# Gap tolerance of a full-transfer interlayer coupler

## Problem

Light of vacuum wavelength 780 nm enters one of two silicon nitride guides, made in two thin layers at spacing $s$. Three couplers of equal length $L$ differ in spacing alone. The fraction $P$ of the total output power that leaves through the second guide is given below. The readings are made up for the exercise and rounded.

| Coupler | $s$ (nm) | $P$ |
|---|---|---|
| 1 | 500 | 0.57 |
| 2 | 700 | 0.68 |
| 3 | 900 | 0.15 |

Each reading has an independent standard error $\sigma_P=$ 0.01; the spacings are taken as free of error.

**Premises.** Each guide carries one forward mode. The guides are lossless and phase matched at every spacing. The coupling coefficient $\kappa$ is real, positive, uniform along $L$ and proportional to $e^{-gs}$ with $g>0$. In all three couplers $0<\kappa L<\pi$. Let $s_0$ be the spacing at which $\kappa L=\pi/2$.

(a) Derive $P(s)$. (b) Infer $g$ and $s_0$. (c) Find their standard errors. (d) Find the spacing errors that leave a fraction $\ell=$ 0.02 of the power in the first guide.

## Solution

### (a) Transfer law (4 marks)

With the common propagation phase removed, the mode amplitudes obey

$$\frac{da_1}{dz}=-i\kappa a_2,\qquad \frac{da_2}{dz}=-i\kappa a_1 .$$

For $a_1(0)=1$ and $a_2(0)=0$ the solution is $a_1=\cos\kappa z$, $a_2=-i\sin\kappa z$. Write $\theta=\kappa L$. Since $\theta=\pi/2$ at $s_0$,

$$P=\sin^2\theta,\qquad \theta=\frac{\pi}{2}\,e^{-g(s-s_0)} .$$

### (b) Inferring the parameters (6 marks)

**Choice of branch.** Each reading allows $\theta=\arcsin\sqrt P$ or $\theta=\pi-\arcsin\sqrt P$. Because $\theta$ falls with $s$, $\theta_1>\theta_2$. As $P_1<P_2$, the lower value of $\theta_1$ lies below both candidates for $\theta_2$, so

$$\theta_1=\pi-\arcsin\sqrt{P_1},$$

which is 2.29 rad. Two candidates remain for $\theta_2$: 0.970 rad and 2.17 rad.

Coupler 3 decides between them. The spacings are equally stepped, so $\theta_3=\theta_2^2/\theta_1$. The lower candidate predicts $P_3=$ 0.160, the upper one 0.776. With the error propagation of part (c), these differ from the reading by 0.81 and 30 combined standard errors respectively. Hence $\theta_2=\arcsin\sqrt{P_2}$.

The choice between the two candidates for $\theta_2$ is shown in the plot of $P(s)$, where each curve follows the transfer law of part (a) with $\theta_1$ fixed at 2.29 rad and $\theta_2$ at 0.970 rad or 2.17 rad. Both curves pass through the readings of couplers 1 and 2, but only the one for the lower candidate falls again to come close to the reading of coupler 3.

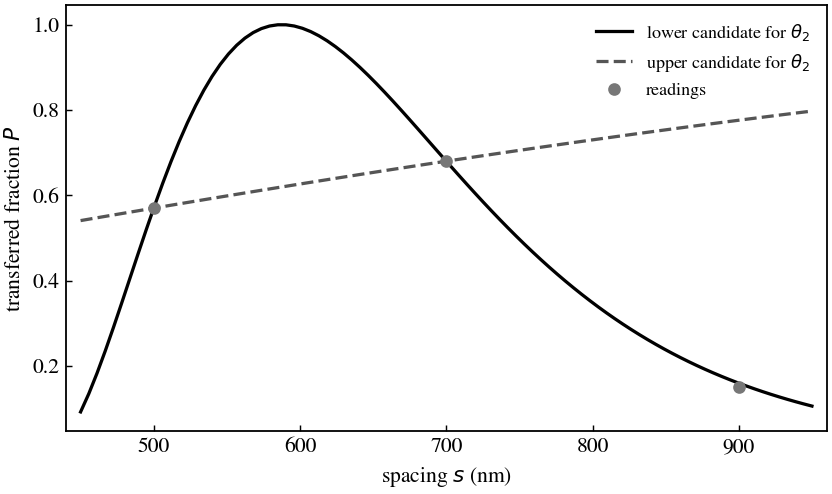

**Straight line.** Define $y=\ln(2\theta/\pi)=-g(s-s_0)$ and $d=s_2-s_1$. Couplers 1 and 2 give

$$g=\frac{y_1-y_2}{d}=\frac1d\ln\frac{\theta_1}{\theta_2},\qquad s_0=s_1+\frac{y_1}{g}.$$

The results are $g=$ 0.00429 nm⁻¹ and $s_0=$ 587.5 nm. Coupler 3 enters these values only through the choice of branch.

### (c) Error propagation (6 marks)

From $dP=\sin 2\theta\,d\theta$ and $dy=d\theta/\theta$,

$$dy=\frac{dP}{\theta\sin2\theta},\qquad \varepsilon_i=\frac{\sigma_P}{\theta_i|\sin2\theta_i|},$$

where $\varepsilon_i$ is the standard error of $y_i$. The factor $1/\sin2\theta$ diverges at $\theta=\pi/2$: to first order, a reading at full transfer does not fix $\theta$. Here $\varepsilon_1=$ 0.0044 and $\varepsilon_2=$ 0.011.

For the choice of branch in (b), $dy_3=2\,dy_2-dy_1$. The predicted $P_3$ therefore has the standard error $\theta_3|\sin2\theta_3|\sqrt{4\varepsilon_2^2+\varepsilon_1^2}$, which is combined in quadrature with $\sigma_P$ of the reading.

For the parameters, set $u=(s_0-s_1)/d=y_1/(y_1-y_2)$. Differentiation gives

$$dg=\frac{dy_1-dy_2}{d},\qquad ds_0=\frac{(1-u)\,dy_1+u\,dy_2}{g}.$$

Independent errors add in quadrature:

$$\sigma_g=\frac{\sqrt{\varepsilon_1^2+\varepsilon_2^2}}{d},\qquad
\sigma_{s_0}=\frac{\sqrt{(1-u)^2\varepsilon_1^2+u^2\varepsilon_2^2}}{g}.$$

Thus $\sigma_g=$ 6.0 × 10⁻⁵ nm⁻¹, or 1.4 % of $g$, and $\sigma_{s_0}=$ 1.3 nm.

### (d) Gap tolerance (4 marks)

For a spacing error $\delta=s-s_0$ the untransferred fraction is

$$\ell=1-P=\sin^2\!\left[\frac{\pi}{2}\left(1-e^{-g\delta}\right)\right]\simeq\left(\frac{\pi g\delta}{2}\right)^2\quad(g|\delta|\ll1).$$

This gives the estimate $|\delta|\simeq2\sqrt\ell/(\pi g)$, or 21.0 nm. Without the expansion, put $q=(2/\pi)\arcsin\sqrt\ell$. The limits nearest to $s_0$ are

$$\delta_+=-\frac{\ln(1-q)}{g},\qquad \delta_-=-\frac{\ln(1+q)}{g}.$$

At fixed $\ell$ both are proportional to $1/g$, so to first order $\sigma_\delta/|\delta|=\sigma_g/g$. Therefore

- too wide: $\delta_+=$ 22.1 nm, standard error 0.3 nm;
- too narrow: $\delta_-=$ -20.2 nm, standard error 0.3 nm.

Since $(1-q)(1+q)<1$, $\delta_+>|\delta_-|$: the coupler tolerates a larger error towards wide spacing than towards narrow spacing.